\section*{Image-plane irradiance and the cosine-fourth law}

\textbf{Student.} I want the irradiance $E$ on a pixel array behind a lens: watts per square metre of image plane, counted in air just before the light enters the pixels. The formula I was given is
\begin{equation}
E=\frac{\pi T L\cos^4\theta}{4N^2}.
\label{target}
\end{equation}
I don't see where four cosines come from, and I don't see where the distance to the scene has gone.

\textbf{Lecturer.} Let us fix the premises first.

\begin{enumerate}
\item The scene is Lambertian with uniform radiance $L$: it sends the same power per unit projected area and per unit solid angle in all directions. It is wide enough that any ray traced backwards from the pixel through the lens ends on it.
\item The lens is thin, stands in air, and has focal length $f$. Its stop is a circular opening of diameter $D$ in the plane of the lens. The f-number is $N=f/D$.
\item The lens passes a fraction $T$ of the power in each ray, the same for all rays. Light travels by geometrical optics, with no scattering.
\item The pixel array is a plane parallel to the lens at the paraxial image distance $s'$. A pixel lies a distance $r$ from the axis, and $\theta$ is the angle between the axis and the line from the lens centre to that pixel, so $\tan\theta=r/s'$.
\end{enumerate}

\textbf{Student.} Then start with the scene. A patch twice as far away sends a quarter of the light into the lens. Surely its image is dimmer.

\textbf{Lecturer.} Count the area of the image too. Take a small patch of area $dS$ on the axis, facing the lens at a distance $s$ much larger than $D$. The lens has area $A=\pi D^2/4$ and fills a solid angle $A/s^2$ seen from the patch, so it collects a power $L\,dS\,A/s^2$. For an opening small compared with $s'$, the image is scaled by $s'/s$ in each direction, so its area is $dS\,(s'/s)^2$. Dividing the transmitted power by this area gives
\begin{equation}
E=\frac{T L\,dS\,A/s^2}{dS\,(s'/s)^2}=\frac{TLA}{s'^2}.
\label{axis}
\end{equation}
The object distance cancels, apart from its effect on $s'$. At fixed $s'$, the collected power and the image area both fall as $1/s^2$.

\textbf{Student.} That is one patch on the axis. What do I do for a pixel near the edge, or for a scene that is tilted?

\textbf{Lecturer.} Work from the pixel's side. The radiance theorem says that $L/n^2$, with $n$ the refractive index, stays constant along a ray through lossless media. Our rays start and end in air, so the index drops out, and the losses multiply the radiance by $T$. Each ray that reaches the pixel from the opening therefore carries radiance $TL$. The tilt of the scene does not enter, because a Lambertian surface has the same radiance in every direction.

\textbf{Student.} So the pixel sees a glowing disc of radiance $TL$ where the lens is?

\textbf{Lecturer.} Yes, and dark surroundings, since we count the light that comes through the lens. By the definition of radiance, a bundle of solid angle $d\Omega$ arriving at an angle $\theta'$ to the pixel's normal adds $TL\cos\theta'\,d\Omega$ to the irradiance. Let $dA$ be an element of the opening at a distance $R$ from the pixel. The opening and the array are parallel, so the same angle $\theta'$ appears at both ends:
\begin{equation}
\cos\theta'=\frac{s'}{R},\qquad d\Omega=\frac{dA\cos\theta'}{R^2}.
\label{geometry}
\end{equation}
Adding up the opening gives
\begin{equation}
E=TL\int\frac{\cos^2\theta'}{R^2}\,dA
 =TL\int\frac{s'^2}{R^4}\,dA .
\label{master}
\end{equation}
This follows from the premises for an opening of any size.

\textbf{Student.} I count two cosines in there, not four.

\textbf{Lecturer.} The other two are inside $R$. Let the opening again be small compared with $s'$; that is what I mean by a slow lens. The centre of the lens lies at
\begin{equation}
R_0=\sqrt{s'^2+r^2}=\frac{s'}{\cos\theta}
\label{centre}
\end{equation}
from the pixel. By the triangle inequality, any other point of the opening has $R$ between $R_0-D/2$ and $R_0+D/2$. Since $R_0\ge s'$, the ratio $R/R_0$ differs from 1 by at most $D/(2s')$. As $D/s'$ tends to zero, the integrand tends to its central value over the whole opening, and
\begin{equation}
E\to TL\,A\,\frac{s'^2}{R_0^4}=\frac{TLA}{s'^2}\cos^4\theta .
\label{cosfour}
\end{equation}
One cosine comes from the slant of the light on the pixel, one from the foreshortened view of the lens, and two from the inverse square of the longer path. At $\theta=0$ the result is equation (\ref{axis}), which we found from the scene's side.

\textbf{Student.} Now I need $s'$. For a distant scene it is $f$, but what if the object is close?

\textbf{Lecturer.} Use the thin-lens equation with positive distances for a real object and a real image. The magnification is $m=-s'/s$, negative because the image is inverted, so $1/s=|m|/s'$. Then
\begin{equation}
\frac1f=\frac1s+\frac1{s'}=\frac{1+|m|}{s'}
\quad\Longrightarrow\quad s'=f(1+|m|).
\label{conjugate}
\end{equation}
Put this and $A=\pi D^2/4$ into equation (\ref{cosfour}), and use $D=f/N$:
\begin{equation}
E=\frac{\pi TL\cos^4\theta}{4N_w^2},\qquad N_w=N(1+|m|).
\label{slow}
\end{equation}
I call $N_w$ the working f-number. For a distant scene $|m|\to0$, and your formula (\ref{target}) is recovered.

\textbf{Student.} Why the bars? If I put $m=-1$ into $1+m$, I get zero.

\textbf{Lecturer.} And an infinite irradiance, which shows that the sign was wrong. At $m=-1$ the image distance is $2f$. The lens then fills a quarter of the solid angle it fills at distance $f$, seen from the axis, and $N_w=2N$ gives that factor of four. Keep in mind that $\theta$ changes as well for a pixel at fixed $r$, because $\tan\theta=r/s'$.

\textbf{Student.} My camera is an f/1.4 surveillance camera. You assumed a small opening. I don't believe that this one is small.

\textbf{Lecturer.} Then we do the integral (\ref{master}) without that assumption. Let $a=D/2$, and use polar coordinates $\rho,\phi$ in the opening, with $\phi$ measured from the direction in which the pixel is displaced. The law of cosines gives
\begin{equation}
R^2=s'^2+r^2+\rho^2-2r\rho\cos\phi=P-Q\cos\phi,
\label{distance}
\end{equation}
with $P=s'^2+r^2+\rho^2$ and $Q=2r\rho$. Here $P-Q=s'^2+(r-\rho)^2$ is positive, so the denominator never vanishes. We need the angular integral of $1/(P-Q\cos\phi)^2$.

\textbf{Student.} The square looks unpleasant.

\textbf{Lecturer.} Start with the first power. With $\tau=\tan(\phi/2)$,
\begin{equation}
\int_{-\pi}^{\pi}\frac{d\phi}{P-Q\cos\phi}
=\int_{-\infty}^{\infty}\frac{2\,d\tau}{(P-Q)+(P+Q)\tau^2}
=\frac{2\pi}{\sqrt{P^2-Q^2}} .
\label{first}
\end{equation}
Differentiate both ends with respect to $P$ and change the sign:
\begin{equation}
\int_{-\pi}^{\pi}\frac{d\phi}{(P-Q\cos\phi)^2}
=\frac{2\pi P}{(P^2-Q^2)^{3/2}} .
\label{second}
\end{equation}
For the radial part, set $w=\rho^2$, so that $\rho\,d\rho=dw/2$, and write $B=s'^2+r^2$ and $S(w)=(B+w)^2-4r^2w$. Then
\begin{equation}
E=\pi TL\int_0^{a^2}\frac{s'^2(B+w)}{S(w)^{3/2}}\,dw .
\label{radial}
\end{equation}

\textbf{Student.} And now you pull an antiderivative out of a hat.

\textbf{Lecturer.} I propose one, and you can check it by differentiation. Try $(w-B)/(2\sqrt{S})$. Since $S'(w)/2=w+s'^2-r^2$,
\begin{equation}
\frac{d}{dw}\,\frac{w-B}{2\sqrt S}
=\frac{S-(w-B)(w+s'^2-r^2)}{2S^{3/2}} .
\label{check}
\end{equation}
Expand $S=w^2+2(s'^2-r^2)w+B^2$. The terms in $w^2$ cancel, and the numerator becomes
\begin{equation}
(s'^2-r^2+B)(w+B)=2s'^2(w+B),
\label{numerator}
\end{equation}
because $B=s'^2+r^2$. That reproduces the integrand. At the lower limit $S(0)=B^2$, so the antiderivative is $-1/2$ there. Subtracting it gives
\begin{equation}
E=\frac{\pi TL}{2}\left[1-\frac{s'^2+r^2-a^2}
{\sqrt{(s'^2+r^2+a^2)^2-4r^2a^2}}\right].
\label{disc}
\end{equation}
Divide all lengths by $s'$. With $t=\tan\theta$ and $q=a/s'=1/(2N_w)$,
\begin{equation}
E=\frac{\pi TL}{2}\left[1-\frac{1+t^2-q^2}
{\sqrt{(1+t^2+q^2)^2-4t^2q^2}}\right].
\label{scaled}
\end{equation}

\textbf{Student.} There is no $\cos^4\theta$ left in that. How do I know that it agrees with the first result?

\textbf{Lecturer.} Expand it for small $q$. It is easiest to expand the integrand of equation (\ref{radial}) in the scaled variable, which I again call $w$, now running from 0 to $q^2$. With $C=1+t^2=1/\cos^2\theta$,
\begin{equation}
\frac{C+w}{\left[C^2+2(1-t^2)w+w^2\right]^{3/2}}
=\frac1{C^2}\left[1+\frac wC-\frac{3(1-t^2)w}{C^2}+O(w^2)\right].
\label{expand}
\end{equation}
The two linear terms add up to $(4t^2-2)w/C^2$. Integrating from 0 to $q^2$ and multiplying by $\pi TL$ gives
\begin{equation}
E=\frac{\pi TL\cos^4\theta}{4N_w^2}
\left[1-\frac{\cos^4\theta\,(1-2\tan^2\theta)}{4N_w^2}
+O(N_w^{-4})\right].
\label{correction}
\end{equation}
The leading term is equation (\ref{slow}). The bracket tells you what ``slow'' requires: $4N_w^2$ must be large compared with 1.

\textbf{Student.} So on the axis the simple formula is too high?

\textbf{Lecturer.} For this flat opening, yes. Set $t=0$ in equation (\ref{scaled}):
\begin{equation}
E(0)=\frac{\pi TL\,q^2}{1+q^2}=\frac{\pi TL}{1+4N_w^2}.
\label{onaxis}
\end{equation}
The simple formula has $4N_w^2$ in the denominator instead, so it exceeds this value by the fraction $1/(4N_w^2)$. Equation (\ref{onaxis}) also stays below $\pi TL$ for any opening, as it must: $\pi TL$ is the irradiance from a full hemisphere of radiance $TL$.

\textbf{Student.} But I have seen a derivation in which $\pi TL/(4N^2)$ holds on the axis for fast lenses too. Who is wrong?

\textbf{Lecturer.} Neither; the premises differ. On the axis the light fills a cone of half-angle $u'$, and
\begin{equation}
E(0)=TL\int_0^{u'}\cos\theta'\,2\pi\sin\theta'\,d\theta'
=\pi TL\sin^2u' .
\label{cone}
\end{equation}
For our flat opening and a distant scene, the edge ray leaves the lens at height $D/2$ and reaches the axis at distance $f$, so $\tan u'=1/(2N)$. That leads back to equation (\ref{onaxis}). A lens free of spherical aberration and coma near the axis obeys the Abbe sine condition instead. For a distant object, a ray entering at height $h$ then leaves with $\sin u'=h/f$. With $h=D/2$ this gives $\sin u'=1/(2N)$, and equation (\ref{cone}) becomes $\pi TL/(4N^2)$ without an expansion. The sine and the tangent agree to leading order in $1/N$, so the two premises share the slow limit.

\textbf{Student.} Then our thin lens violates the sine condition at f/1.4. Its image must be blurred. Doesn't that spoil equation (\ref{disc})?

\textbf{Lecturer.} Not under premise 1. Trace the rays backwards from the pixel. Aberrations change the point of the scene on which each ray ends, but the radiance is $L$ at all of those points. The integral needs the radiance and the shape of the opening, not a sharp image.

\textbf{Student.} Fine. Put numbers in. My illuminator works at 850 nm, and that wavelength hasn't appeared anywhere.

\textbf{Lecturer.} It enters when you count photons. Treat the light as monochromatic, with $L$ the radiance in that line. A pixel of pitch $p$, small enough that $E$ is uniform across it, receives in an exposure time $t_e$ the mean photon number
\begin{equation}
n_{\mathrm{ph}}=\frac{E\,p^2t_e}{hc/\lambda}.
\label{photons}
\end{equation}
This counts photons that arrive on the area $p^2$, before any loss inside the pixel.

Take a model camera with an assumed focal length of 8 mm, an assumed lens transmittance of 0.9 and an assumed pixel pitch of 3 $\mu$m. The scene has an assumed radiance of 0.5 W\,m$^{-2}$\,sr$^{-1}$ and stands 20 m away. The exposure lasts 0.1 ms, and we look at a pixel 3 mm from the axis.

\textbf{Student.} First the image distance. From $|m|=s'/s$ and equation (\ref{conjugate}) I get $|m|=f/(s-f)$. So $s'$ is 8.0032 mm and $N_w$ is 1.4006. The field angle has $\tan\theta$ equal to 0.375, which makes $\theta$ 20.5 degrees.

\textbf{Lecturer.} Good. With $q$ equal to 0.357, evaluate both equation (\ref{slow}) and equation (\ref{scaled}), on the axis and at your pixel. The irradiances are in W\,m$^{-2}$:

\begin{center}
\begin{tabular}{lcc}
 & On the axis & At the pixel\\
\hline
Slow-lens formula (\ref{slow}) & 0.180 & 0.139\\
Flat opening (\ref{scaled}) & 0.160 & 0.129
\end{tabular}
\end{center}

\textbf{Student.} So the slow-lens formula is too high by 12.7 percent on the axis and by 7.31 percent at the pixel. The error isn't the same at the two places, so the shading must change too.

\textbf{Lecturer.} It does. The factor $\cos^4\theta$ is 0.769 here, while the flat opening gives a ratio of pixel to axis of 0.808. At this pixel the fall-off is therefore weaker than the cosine-fourth law predicts. Equation (\ref{correction}) shows why: the negative correction is larger on the axis than at this angle.

Replacing the slow-lens formula (\ref{slow}) by the flat-opening result (\ref{scaled}) changes the irradiance across the array as plotted here against $r$, with $N$ = 1.4, $f$ = 8 mm, $T$ = 0.9, $L$ = 0.5 W\,m$^{-2}$\,sr$^{-1}$ and the scene 20 m away. The slow-lens curve starts well above the other on the axis, and the gap narrows outwards until the two nearly coincide at the right-hand end.

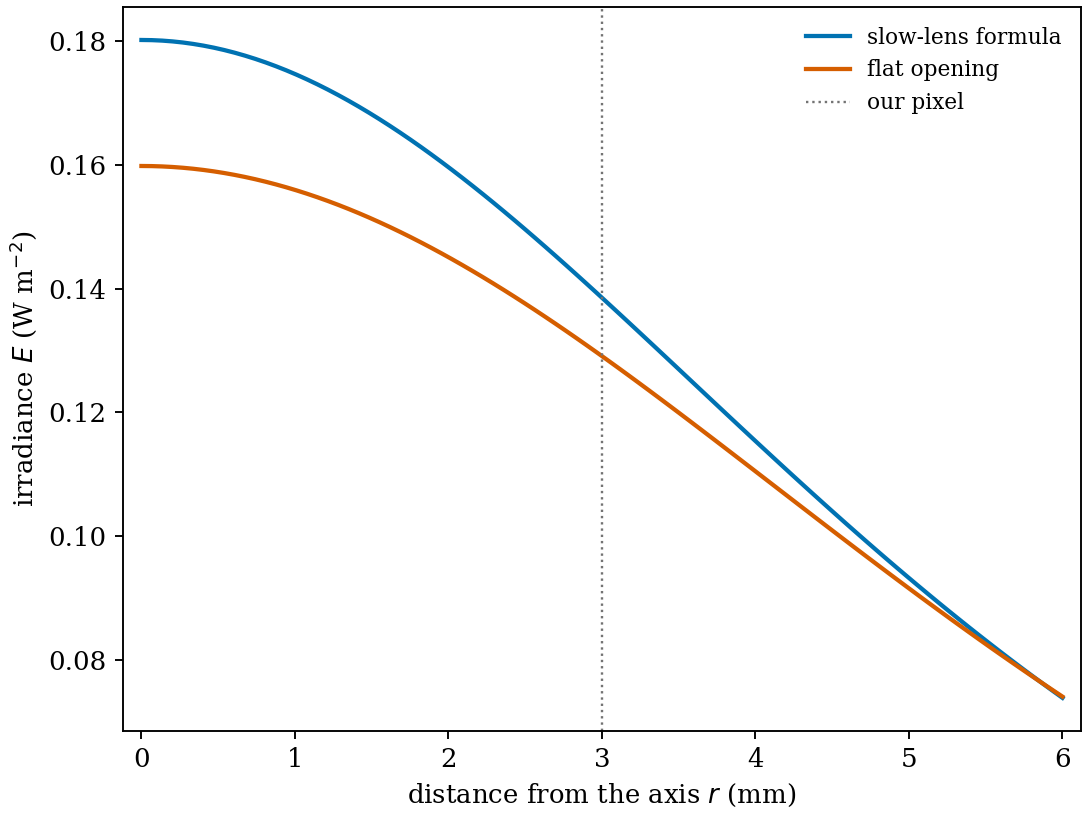

\textbf{Student.} And the photons: each carries 1.46 eV, so equation (\ref{photons}) with the flat-opening irradiance gives a mean of 497 photons on the pixel per exposure.

\textbf{Lecturer.} That is the answer for this model camera. For a slow lens you may use
\begin{equation}
E=\frac{\pi TL\cos^4\theta}{4N^2(1+|m|)^2},
\label{final}
\end{equation}
and for a flat circular opening at f/1.4 you use equation (\ref{scaled}), which contains it as the limit of large $N_w$.